\section*{Finite-contact error in a van der Pauw disc}

A van der Pauw measurement converts two four-terminal resistances into a sheet resistance by a formula that assumes point contacts. We derive the error that results when one of the four contacts on a disc of diameter $D$ is a perfectly conducting arc of length $d$. We map the disc conformally onto a region in which the potential can be written down, read off the two resistances, and insert them in the point-contact formula. For $d\ll D$ the relative error comes out as $-d^2/(16D^2\ln 2)$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The sample is a flat disc of diameter $D$ without holes. It is ohmic, with a uniform and isotropic sheet resistance $R_s$. The current is steady and there is no magnetic field.
\item The flow is two-dimensional: the potential $V$ does not vary through the thickness, and each contact covers the full height of the edge. The rim between the contacts is insulating.
\item The contacts are numbered 1 to 4 anticlockwise and are centred at the polar angles $\theta=0$, $\pi/2$, $\pi$ and $3\pi/2$. Contacts 2, 3 and 4 are points. Contact 1 is an arc of length $d$, measured along the rim, and does not extend onto the face of the disc.
\item Contact 1 is an ideal conductor with no contact resistance, so the sheet has one potential along the whole arc. The voltmeter draws no current.
\end{enumerate}

An arc of length $d$ on a circle of radius $D/2$ subtends the angle $2d/D$. Contact 1 therefore occupies
\begin{equation}
-x\le\theta\le x,\qquad x=\frac{d}{D}.
\label{eq:x}
\end{equation}
We require $0<x<\pi/2$, so that it does not touch contacts 2 and 4.

Two measurements are made with a current $I>0$. In configuration A the current enters at contact 1 and leaves at contact 2. In configuration B it enters at contact 2 and leaves at contact 3. With $V_k$ the potential of contact $k$, the measured resistances are
\begin{equation}
R_A=\left.\frac{V_4-V_3}{I}\right|_{1\to2},\qquad
R_B=\left.\frac{V_1-V_4}{I}\right|_{2\to3}.
\label{eq:RAB}
\end{equation}
The extended contact is thus a current terminal in A and a voltage terminal in B.

The inferred sheet resistance $R_{\mathrm{inf}}$ is defined as the solution of the van der Pauw equation,
\begin{equation}
\exp\left(-\frac{\pi R_A}{R_{\mathrm{inf}}}\right)+\exp\left(-\frac{\pi R_B}{R_{\mathrm{inf}}}\right)=1 .
\label{eq:vdp}
\end{equation}
For positive $R_A$ and $R_B$ the left side rises steadily from 0 to 2 as $R_{\mathrm{inf}}$ goes from zero to infinity, so there is one solution. Van der Pauw's theorem states that $R_{\mathrm{inf}}=R_s$ for a uniform, isotropic sheet without holes that has four point contacts on its boundary. Our contact 1 is not a point, and the quantity sought is the relative error
\begin{equation}
\varepsilon=\frac{R_{\mathrm{inf}}-R_s}{R_s}.
\label{eq:epsdef}
\end{equation}
A negative $\varepsilon$ means that the measurement reads low.

\subsection*{The boundary-value problem}

Let $\mathbf K$ be the sheet current density, that is, the current per unit width. Ohm's law and charge conservation give, inside the disc,
\begin{equation}
\mathbf K=-\frac{\nabla V}{R_s},\qquad \nabla\cdot\mathbf K=0,\qquad\text{hence}\qquad \nabla^2V=0 .
\label{eq:laplace}
\end{equation}
No current crosses the insulating rim, and we take the potential of contact 1 as the zero of potential. With $n$ the direction normal to the rim,
\begin{equation}
\frac{\partial V}{\partial n}=0\ \ \text{on the free rim},\qquad V=0\ \ \text{on contact 1}.
\label{eq:bc}
\end{equation}

Let $I_k$ be the current fed into the sheet through contact $k$, counted negative where current is withdrawn. At a small distance $r$ from a point contact the rim is locally straight, and the current spreads over a semicircle of length $\pi r$. The radial current density there is $I_k/(\pi r)$. Integrating Ohm's law along the radius gives
\begin{equation}
V=-\frac{I_kR_s}{\pi}\ln r+\text{bounded terms}\qquad (r\to0).
\label{eq:point}
\end{equation}
Everywhere else, including the ends of contact 1, the potential is required to be bounded. The current through contact 1 needs no separate condition, because charge conservation fixes it as $I_1=-(I_2+I_3+I_4)$.

These conditions determine the potential. If two solutions existed, the logarithms would cancel in their difference $u$, which would be a bounded harmonic function with $u=0$ on contact 1 and $\partial u/\partial n=0$ on the rest of the rim. Green's first identity then gives
\begin{equation}
\int_{\text{disc}}|\nabla u|^2\,\mathrm dA=\oint_{\text{rim}}u\,\frac{\partial u}{\partial n}\,\mathrm dl=0 .
\label{eq:green}
\end{equation}
So $u$ is constant, and the constant is zero because $u$ vanishes on contact 1. We may therefore construct a potential by any means and accept it once it meets conditions \eqref{eq:laplace}, \eqref{eq:bc} and \eqref{eq:point}.

The construction uses conformal maps. Write positions as complex numbers, let $f$ be a one-to-one analytic function, and give each image point the potential of the point it came from. A harmonic function stays harmonic under such a map. Angles are preserved, so an insulating edge stays insulating, and an equipotential stays an equipotential. Locally, lengths are multiplied by $|f'|$ and potential gradients are divided by $|f'|$. The current across any line element, which is proportional to their product, is unchanged. The mapped sample, with the same $R_s$, thus has the same terminal currents, voltages and four-terminal resistances as the original.

\subsection*{First map: from the disc to a half-plane}

Let $z$ be the position in the disc in units of its radius, so that the rim is $z=e^{i\theta}$. Define
\begin{equation}
w=i\,\frac{1-z}{1+z},\qquad \operatorname{Im}w=\frac{1-|z|^2}{|1+z|^2}.
\label{eq:map1}
\end{equation}
The second expression is positive for $|z|<1$, and the map has the inverse $z=(i-w)/(i+w)$. It therefore takes the disc one-to-one onto the upper half of the $w$ plane. On the rim, dividing numerator and denominator by $e^{i\theta/2}$ gives
\begin{equation}
w=i\,\frac{-2i\sin(\theta/2)}{2\cos(\theta/2)}=\tan\frac{\theta}{2}.
\label{eq:rim}
\end{equation}
Contact 2 goes to $w=1$, contact 3 to infinity and contact 4 to $w=-1$. Contact 1 becomes the segment $-a\le w\le a$ of the real axis, where
\begin{equation}
a=\tan\frac{x}{2}=\tan\frac{d}{2D},\qquad 0<a<1 .
\label{eq:a}
\end{equation}
Near contact 3, at $z=-1$, the modulus $|w|$ is inversely proportional to the distance from the contact. Condition \eqref{eq:point} for that contact thus turns into
\begin{equation}
V=+\frac{I_3R_s}{\pi}\ln|w|+\text{bounded terms}\qquad(|w|\to\infty).
\label{eq:infinity}
\end{equation}

This map already gives the reference value for four point contacts. If contact 1 is shrunk to the point $w=0$, the potential in configuration A is that of a source at $0$ and a sink at $1$. Up to a constant it is $(IR_s/\pi)\ln|(w-1)/w|$. The logarithm equals $\ln2$ at contact 4 and zero at contact 3, so the resistance is
\begin{equation}
R_0=\frac{R_s}{\pi}\ln 2 .
\label{eq:R0}
\end{equation}
A quarter turn of the disc with four point contacts takes A into B, so both configurations give $R_0$. Each exponential in \eqref{eq:vdp} is then $1/2$ at $R_{\mathrm{inf}}=R_s$, in agreement with van der Pauw's theorem.

\subsection*{Second map: from the segment to a semicircle}

With a finite contact, the real $w$ axis is an equipotential along one part and insulating along the rest. We separate the two parts by introducing a variable $s=\lambda e^{i\varphi}$ through
\begin{equation}
w=\frac a2\left(s+\frac1s\right)
=\frac a2\left[\left(\lambda+\frac1\lambda\right)\cos\varphi+i\left(\lambda-\frac1\lambda\right)\sin\varphi\right].
\label{eq:map2}
\end{equation}
A semicircle of fixed radius $\lambda>1$, with $0<\varphi<\pi$, maps to a half-ellipse in the upper $w$ plane with foci at $\pm a$. As $\lambda$ grows from 1 to infinity, these half-ellipses sweep the half-plane once. The sample is now the part of the upper $s$ plane outside the unit circle.

On $\lambda=1$ we have $w=a\cos\varphi$, so contact 1 is the unit semicircle. The insulating rim is the real axis with $|s|>1$. At large $|s|$ the variable $w$ approaches $as/2$, so contact 3 remains at infinity and \eqref{eq:infinity} holds with $s$ in place of $w$.

To locate contact 2, set $w=1$ in \eqref{eq:map2}. This gives $s^2-2s/a+1=0$, whose two roots have the product 1. The root outside the unit circle is $s=b$, with
\begin{equation}
b=\frac{1+\sqrt{1-a^2}}{a}>1,\qquad b+\frac1b=\frac2a .
\label{eq:b}
\end{equation}
Because the map is odd in $s$, contact 4 lies at $s=-b$.

The semicircle can be made an equipotential by placing an image at the second root, $s=1/b$, which lies outside the sample. The reason is that on the unit circle
\begin{equation}
|s-b|^2=1-2b\cos\varphi+b^2=|bs-1|^2\qquad(s=e^{i\varphi}),
\label{eq:circle}
\end{equation}
so the distances from $b$ and from $1/b$ have a constant ratio there.

\subsection*{Configuration A: the extended contact carries the current}

Here $I_2=-I$ and $I_3=I_4=0$. We place a sink at $s=b$ and an image source at $s=1/b$:
\begin{equation}
V_A(s)=\frac{IR_s}{\pi}\ln\left|\frac{s-b}{bs-1}\right| .
\label{eq:VA}
\end{equation}
This function is harmonic in the sample, since it is the logarithm of the modulus of an analytic function with no zero or pole in the interior. It is unchanged when $s$ is replaced by its complex conjugate, so its normal derivative vanishes on the real axis. It is zero on contact 1 by \eqref{eq:circle}. Near $s=b$ it has the form \eqref{eq:point} with $I_2=-I$, and it is bounded at contacts 3 and 4. It is therefore the solution.

As a check on sign and normalisation we compute the current that leaves contact 1. The radial current density on the semicircle in the $s$ plane is
\begin{equation}
\begin{aligned}
K_A(\varphi)&=-\frac1{R_s}\left.\frac{\partial V_A}{\partial\lambda}\right|_{\lambda=1}
=-\frac I\pi\,\frac{(1-b\cos\varphi)-(b^2-b\cos\varphi)}{1-2b\cos\varphi+b^2}\\
&=\frac I\pi\,\frac{b^2-1}{1-2b\cos\varphi+b^2}.
\end{aligned}
\label{eq:KA}
\end{equation}
For $b>1$ the integral of $1/(1-2b\cos\varphi+b^2)$ from $0$ to $\pi$ is $\pi/(b^2-1)$. The contact thus delivers the current $I$, as charge conservation demands.

The potentials of the two voltage contacts follow from \eqref{eq:VA} at $s\to\infty$ and at $s=-b$:
\begin{equation}
V_3=\frac{IR_s}{\pi}\ln\frac1b,\qquad V_4=\frac{IR_s}{\pi}\ln\frac{2b}{b^2+1}.
\label{eq:V34}
\end{equation}
Their difference, divided by $I$, is
\begin{equation}
R_A=\frac{R_s}{\pi}\ln\frac{2b^2}{b^2+1}.
\label{eq:RA}
\end{equation}

\subsection*{Configuration B: the extended contact senses the voltage}

Now $I_2=I$, $I_3=-I$ and $I_4=0$, so contact 1 carries no net current. Reversing the sign of $V_A$ gives the required source at contact 2, but sends its current into contact 1. We pass that current on to contact 3 by adding a radial flow from the semicircle to infinity:
\begin{equation}
V_B(s)=-V_A(s)-\frac{IR_s}{\pi}\ln|s|
=-\frac{IR_s}{\pi}\ln\left|\frac{s\,(s-b)}{bs-1}\right| .
\label{eq:VB}
\end{equation}
The added term is harmonic in the sample, vanishes on the unit semicircle and drives no current across the real axis. At infinity it has the form \eqref{eq:infinity} with $I_3=-I$. Hence $V_B$ meets all the conditions.

The current density leaving contact 1 is now
\begin{equation}
K_B(\varphi)=\frac I\pi-K_A(\varphi)=\frac{2I}{\pi}\,\frac{1-b\cos\varphi}{1-2b\cos\varphi+b^2}.
\label{eq:KB}
\end{equation}
Its integral from $0$ to $\pi$ is $I-I=0$, as required for a voltage terminal. The density itself is negative where $\cos\varphi>1/b$, at the end that faces contact 2, and positive on the remainder. Current therefore enters the metal at one end and returns to the sheet farther along. The contact shunts part of the rim even though its lead carries no current.

The voltage contacts have $V_1=0$ and, from \eqref{eq:VB} at $s=-b$,
\begin{equation}
V_4=-\frac{IR_s}{\pi}\ln\frac{2b^2}{b^2+1}.
\label{eq:V4B}
\end{equation}
By \eqref{eq:RAB} and \eqref{eq:RA}, this gives $R_B=R_A$. The two resistances are equal for every allowed contact length, so comparing them cannot reveal the error caused by this contact.

\subsection*{The error in the inferred sheet resistance}

The second relation in \eqref{eq:b} can be written $b^2+1=2b/a$. The argument of the logarithm in \eqref{eq:RA} then reduces to $ab=1+\sqrt{1-a^2}$, and
\begin{equation}
R_A=R_B=\frac{R_s}{\pi}\ln\left(1+\sqrt{1-a^2}\right).
\label{eq:Rclosed}
\end{equation}
As $a\to0$ this tends to the point-contact value $R_0$ of \eqref{eq:R0}.

With equal resistances, each exponential in \eqref{eq:vdp} must be $1/2$, so that
\begin{equation}
R_{\mathrm{inf}}=\frac{\pi R_A}{\ln2}.
\label{eq:Rinf}
\end{equation}
Inserting \eqref{eq:Rclosed} in \eqref{eq:Rinf}, and using \eqref{eq:epsdef} and \eqref{eq:a}, gives the error in closed form:
\begin{equation}
\varepsilon=\frac{1}{\ln2}\,\ln\frac{1+\sqrt{1-\tan^2(d/2D)}}{2}.
\label{eq:epsclosed}
\end{equation}
This holds under premises 1 to 4 for $0<d<\pi D/2$. The argument of the logarithm falls steadily from 1 to $1/2$ over that range. The error is therefore negative and grows in magnitude with $d$. It approaches $-1$ as contact 1 reaches its neighbours and shorts them together.

For a short contact we expand in two stages. The binomial series for the square root gives
\begin{equation}
\frac{1+\sqrt{1-a^2}}{2}=1-\frac{a^2}{4}-\frac{a^4}{16}+O(a^6).
\label{eq:ser1}
\end{equation}
Applying $\ln(1-y)=-y-y^2/2-\dots$, with $y=a^2/4+a^4/16$, yields
\begin{equation}
\varepsilon\ln2=-\frac{a^2}{4}-\frac{3a^4}{32}+O(a^6).
\label{eq:ser2}
\end{equation}
Next, $a=\tan(x/2)=x/2+x^3/24+O(x^5)$, so $a^2=x^2/4+x^4/24+O(x^6)$ and $a^4=x^4/16+O(x^6)$. Collecting powers of $x$,
\begin{equation}
\begin{aligned}
\varepsilon\ln2&=-\frac{x^2}{16}-\left(\frac1{96}+\frac3{512}\right)x^4+O(x^6)\\
&=-\frac{x^2}{16}\left[1+\frac{25}{96}x^2+O(x^4)\right].
\end{aligned}
\label{eq:ser3}
\end{equation}
With $x=d/D$, the leading term is the result sought:
\begin{equation}
\boxed{\;\varepsilon\approx\varepsilon_0=-\frac{d^2}{16\,D^2\ln2}\qquad(d\ll D).\;}
\label{eq:result}
\end{equation}
There is no term linear in $d/D$, so halving a short contact divides the error by four. The first omitted term is smaller than $\varepsilon_0$ by the factor $(25/96)(d/D)^2$. Neither $R_s$ nor $I$ appears in the error. For a homogeneous slab of known thickness $t$, the inferred resistivity $R_{\mathrm{inf}}\,t$ has the same relative error as the sheet resistance.

\subsection*{Correcting a reading and sizing a contact}

If $d$ and $D$ are known, solving \eqref{eq:Rclosed} for the sheet resistance removes the error:
\begin{equation}
R_s=\frac{\pi R_A}{\ln\left(1+\sqrt{1-\tan^2(d/2D)}\right)}.
\label{eq:correct}
\end{equation}

If the reading is to be used uncorrected, a tolerance $|\varepsilon|\le\eta$ with $0<\eta<1$ limits the contact length. Setting $\varepsilon=-\eta$ in \eqref{eq:epsclosed} gives $\sqrt{1-a^2}=2^{1-\eta}-1$. Because $|\varepsilon|$ increases with $d$, the tolerance is met for $d\le d_{\max}$, where
\begin{equation}
d_{\max}=2D\arctan\sqrt{1-\left(2^{1-\eta}-1\right)^2}\approx4D\sqrt{\eta\ln2}.
\label{eq:dmax}
\end{equation}
The last form follows from \eqref{eq:result} and applies for $\eta\ll1$.

A straight line of slope 2 describes the error of a short contact in the logarithmic plot, which compares the closed form \eqref{eq:epsclosed} with the leading term \eqref{eq:result} as functions of $d/D$. The closed form exceeds the leading term in magnitude by only $7\,\%$ at $d=D/2$, but then bends upward towards $|\varepsilon|=1$ at $d=\pi D/2$, where $|\varepsilon_0|$ is only $22\,\%$. The marked lines show that a tolerance of $\eta=0.1\,\%$ is reached at $d_{\max}/D=0.105$.

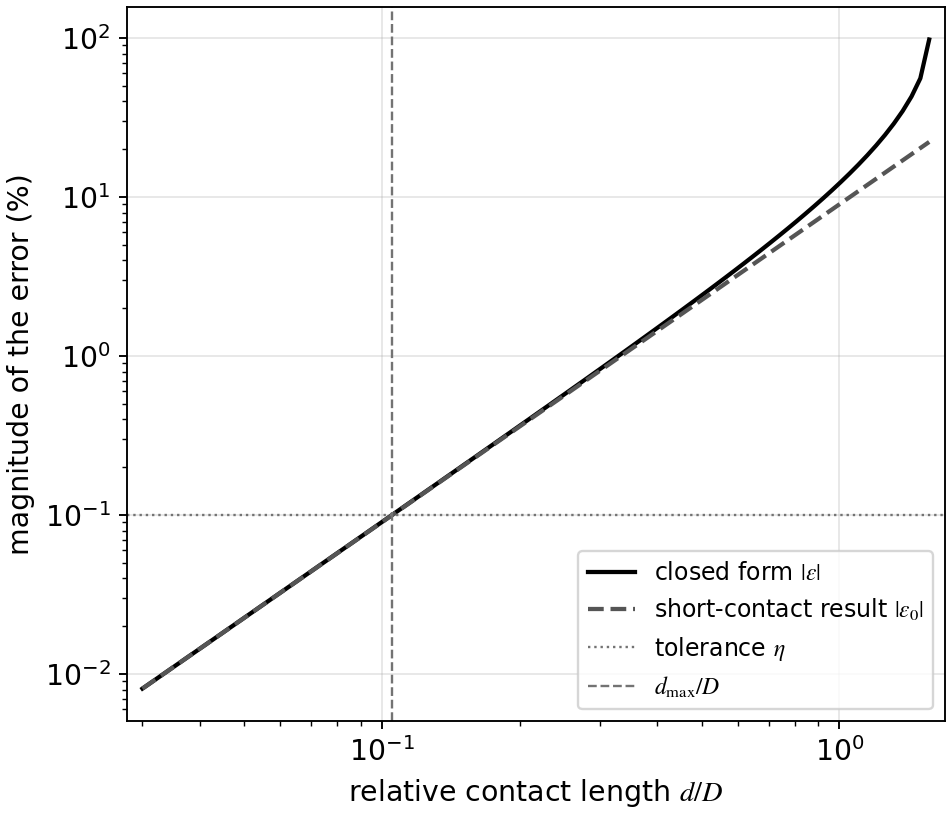

\subsection*{Numerical illustration: a GaAs disc with an indium contact}

Take a GaAs disc of diameter $D=10$~mm with three point contacts and one indium contact that covers $d=1$~mm of the rim. We model the disc as a uniform sheet with an assumed sheet resistance of $R_s=200~\Omega$ per square, and we assume that the indium contact is an ideal conductor as in premise 4. The numbers below are those of this model. The measuring current is $I=1$~mA.

The geometry gives $x=0.10$. Equations \eqref{eq:a} and \eqref{eq:b} then give $a=0.05004$ and $b=39.94$. With four point contacts, by \eqref{eq:R0}, the voltmeter would read $IR_0=44.127$~mV. With the indium contact, by \eqref{eq:Rclosed}, it reads $IR_A=44.087$~mV in both configurations. The point-contact formula \eqref{eq:Rinf} turns this reading into $R_{\mathrm{inf}}=199.82~\Omega$ per square.

The short-contact result \eqref{eq:result} and the closed form \eqref{eq:epsclosed} give, respectively,
\begin{equation}
\varepsilon_0=-0.0902\,\%,\qquad \varepsilon=-0.0904\,\% .
\label{eq:numbers}
\end{equation}
Their ratio is $\varepsilon/\varepsilon_0=1.0026$, which matches the factor $1+(25/96)x^2=1.0026$ from \eqref{eq:ser3}.

For a tolerance of $\eta=0.1\,\%$, the closed form in \eqref{eq:dmax} allows a contact length of up to $d_{\max}=1.05$~mm. The 1~mm indium contact is within this limit: it makes the inferred sheet resistance of the model disc low by $0.090\,\%$.